# Zero net charge does not guarantee release

An electrostatic switch can stay closed at every bias although its dielectric carries no net charge. The first attempt below concludes that such a switch releases, and it is **wrong**. Tracing its fault leads to the correct release condition.

## The model switch

A rigid conducting plate of area $A$ hangs on a linear spring of stiffness $k$ above a grounded electrode. The electrode is coated with silicon dioxide of thickness $t$ and relative permittivity $\varepsilon_r$. The gap $g$ between plate and oxide has permittivity $\varepsilon_0$. It equals $g_0$ when the spring is relaxed and $g_c$ when the plate rests on its stops. A source holds the plate at voltage $V$.

The premises are:

- The plate moves quasi-statically, without tilting. The stops have negligible area and no adhesion.
- A fixed sheet charge $\sigma(x,y)$ lies on the top surface of the oxide.
- The plate and the charge patches are much wider than $g_0+t$, so each patch is treated as a one-dimensional capacitor and edge fields are dropped.

All parameters in the table are assumed, and the numerical results belong to this model.

| Parameter | Assumed value |
|---|---|
| Side of the square plate | 100 µm |
| Stiffness $k$ | 10 N/m |
| Open gap $g_0$ | 2 µm |
| Closed gap $g_c$ | 50 nm |
| Oxide thickness $t$ | 200 nm |
| Relative permittivity $\varepsilon_r$ | 4 |
| Charge number density $N$ | 3.0 × 10¹¹ cm⁻² |

Half of the oxide area carries $\sigma=+eN$ and the other half $\sigma=-eN$, where $e$ is the elementary charge.

Count fields as positive from the plate toward the electrode. Within one patch, the gap field $E_g$ and the oxide field $E_{ox}$ obey the voltage sum and Gauss's law:

$$E_g g+E_{ox}t=V,\qquad \varepsilon_0\varepsilon_rE_{ox}-\varepsilon_0E_g=\sigma .$$

Eliminating $E_{ox}$ gives

$$E_g=\frac{V-u}{g+d},\qquad d=\frac{t}{\varepsilon_r},\qquad u=\frac{\sigma t}{\varepsilon_0\varepsilon_r}. \tag{1}$$

Here $u$ is the local offset voltage. Our patches have $u=\pm u_0$, with $u_0=eNt/(\varepsilon_0\varepsilon_r)$ equal to 2.71 V. The electrostatic pressure pulling the plate toward the oxide is

$$p=\tfrac12\varepsilon_0E_g^2. \tag{2}$$

Angle brackets denote averages over the plate area, and $V_m=\langle u\rangle$ is the mean offset.

## The wrong attempt

**Step 1.** Average the gap field in (1):

$$\langle E_g\rangle=\frac{V-V_m}{g+d}.$$

**Step 2.** Insert this field in (2) and multiply by the area:

$$F_{\text{wrong}}=\frac{\varepsilon_0A\,(V-V_m)^2}{2(g+d)^2}.$$

**Step 3.** The closed plate lifts off when the electrostatic force is below the spring force $F_s=k(g_0-g_c)$, here 19.5 µN. Define the release voltage of the uncharged switch,

$$V_r=(g_c+d)\sqrt{\frac{2k(g_0-g_c)}{\varepsilon_0A}}, \tag{3}$$

which is 2.10 V. The condition $F_{\text{wrong}}<F_s$ becomes $|V-V_m|<V_r$.

**Step 4 (wrong answer).** The positive and negative patches cancel, so $V_m=0$. The force vanishes at zero bias, and the switch releases for $|V|$ below 2.10 V, however large $N$ is.

## The symptom

Apply the formula of Step 2 to three charge patterns, with the plate closed and $V=0$.

| Charge pattern | Force from Step 2 |
|---|---|
| $+eN$ everywhere | 32.6 µN, attractive |
| $-eN$ everywhere | 32.6 µN, attractive |
| Half $+eN$, half $-eN$ | 0 |

The first two rows follow directly from (1) and (2), because the field is uniform. Each sign of charge induces the opposite sign on the plate and attracts it.

The third row contradicts them. By the wide-patch premise, each half of the plate feels the same pressure as it would above a uniformly charged oxide. Each half therefore supplies half of 32.6 µN, and both pull in the same direction. A zero total would require one half to push, which (2) forbids because $p\ge0$.

## The faulty line

Step 2 is at fault. It squares the average field, whereas the force is the integral of the local pressure and needs the average of the squared field:

$$F=\tfrac12\varepsilon_0A\,\langle E_g^2\rangle ,\qquad \langle E_g^2\rangle-\langle E_g\rangle^2=\big\langle (E_g-\langle E_g\rangle)^2\big\rangle\ge0 .$$

Step 1 is correct, and it does give the total charge on the plate, $Q=\varepsilon_0A\langle E_g\rangle$, which is linear in the field. At zero bias our plate thus has $Q=0$ while being attracted over every patch.

## The mended derivation

Let $S$ be the standard deviation of the offset voltage, $S^2=\langle(u-V_m)^2\rangle$. Write $V-u=(V-V_m)-(u-V_m)$, square and average. The cross term drops out because $\langle u-V_m\rangle=0$, leaving

$$\langle(V-u)^2\rangle=(V-V_m)^2+S^2 .$$

The force is

$$F=\frac{\varepsilon_0A}{2(g+d)^2}\left[(V-V_m)^2+S^2\right]. \tag{4}$$

Setting $V=V_m$ cancels the first term. The second term is independent of $V$, so no bias removes it.

At $g=g_c$, the lift-off condition $F<F_s$ reads $(V-V_m)^2+S^2<V_r^2$. For $S<V_r$ the release window is therefore

$$\boxed{\,|V-V_m|<\sqrt{V_r^2-S^2}\,} \tag{5}$$

The mean shifts the window and the standard deviation narrows it. **The window vanishes at $S=V_r$, even when $V_m=0$.** For $S\ge V_r$ no voltage releases the plate.

To check that lift-off leads to an open switch, write the net opening force as

$$k(g_0-g)-F=\frac{\varepsilon_0A}{2(g+d)^2}\left[B(g)-(V-V_m)^2-S^2\right],$$

$$B(g)=\frac{2k(g_0-g)(g+d)^2}{\varepsilon_0A}.$$

The slope of $B$ is proportional to $(g+d)(2g_0-d-3g)$, so $B$ peaks at $g_*=(2g_0-d)/3$. Our switch has $g_c<g_*$. Hence $B$ rises from $B(g_c)=V_r^2$ to its peak and then falls to zero at $g_0$. When (5) holds, the net force keeps opening the gap until the plate reaches a stable equilibrium beyond $g_*$.

That open equilibrium is lost, and the plate pulls in, when $(V-V_m)^2+S^2$ reaches the peak value $V_p^2=B(g_*)$. For $S<V_p$, pull-in occurs at

$$|V-V_m|=\sqrt{V_p^2-S^2},\qquad V_p^2=\frac{8k(g_0+d)^3}{27\varepsilon_0A}. \tag{6}$$

## The size of the error

Equal positive and negative patches have $V_m=0$ and $S=u_0$. By (3) and (4), the force that the attempt omits at the closed gap is $F_sS^2/V_r^2$. The table compares the two predictions for our switch, in the last row, and for two lower assumed densities.

| $N$ (cm⁻²) | $S$ (V) | Wrong window half-width (V) | Correct half-width (V) | Omitted force divided by $F_s$ |
|---|---|---|---|---|
| 1.0 × 10¹¹ | 0.905 | 2.10 | 1.89 | 0.186 |
| 2.0 × 10¹¹ | 1.81 | 2.10 | 1.06 | 0.743 |
| 3.0 × 10¹¹ | 2.71 | 2.10 | no window | 1.67 |

The window closes at the critical density

$$N_c=\frac{\varepsilon_0\varepsilon_rV_r}{et},$$

which is 2.32 × 10¹¹ cm⁻². Our switch lies above it. The attempt predicts zero holding force at zero bias and a release window 4.20 V wide. In fact the smallest holding force at any bias is 32.6 µN, against a spring force of 19.5 µN. Once closed, the switch stays closed.

The bias $V$ is varied in the plot, which shows the holding force (4) at the closed gap of 50 nm for the three densities in the table, all with $V_m=0$. The attempt gives the lowest parabola for every $N$, whereas the patches raise the force by $F_sS^2/V_r^2$ and so narrow the release window, the range of bias where the curve lies below the spring force $F_s$. At $N$ = 3.0 × 10¹¹ cm⁻² the whole curve lies above $F_s$, and no bias releases the plate.

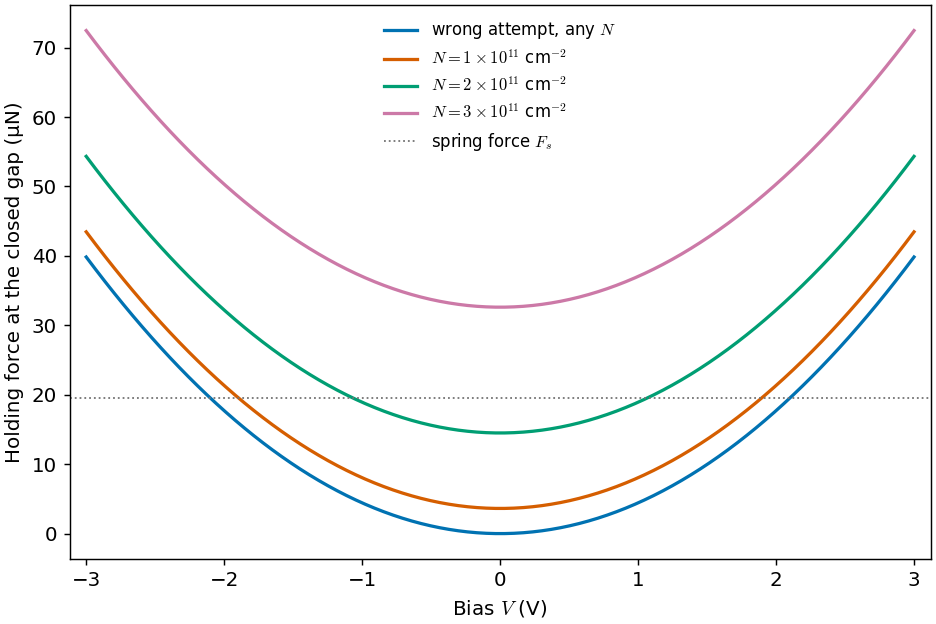

The same charge lowers the pull-in voltage (6) from 17.0 V to 16.8 V, a change of 1.3%, and leaves it symmetric in polarity. A screening test that accepts pull-in changes larger than this would pass a switch that cannot release.

For release at zero bias, the design condition is

$$V_m^2+S^2=\langle u^2\rangle<V_r^2 ,$$

so the charge specification must limit the root-mean-square offset. With the present charge, and changing one parameter at a time, the model switch releases at zero bias with, for example, a stiffness above 16.7 N/m or with stops that set the closed gap below $g_*$ but above 80.3 nm.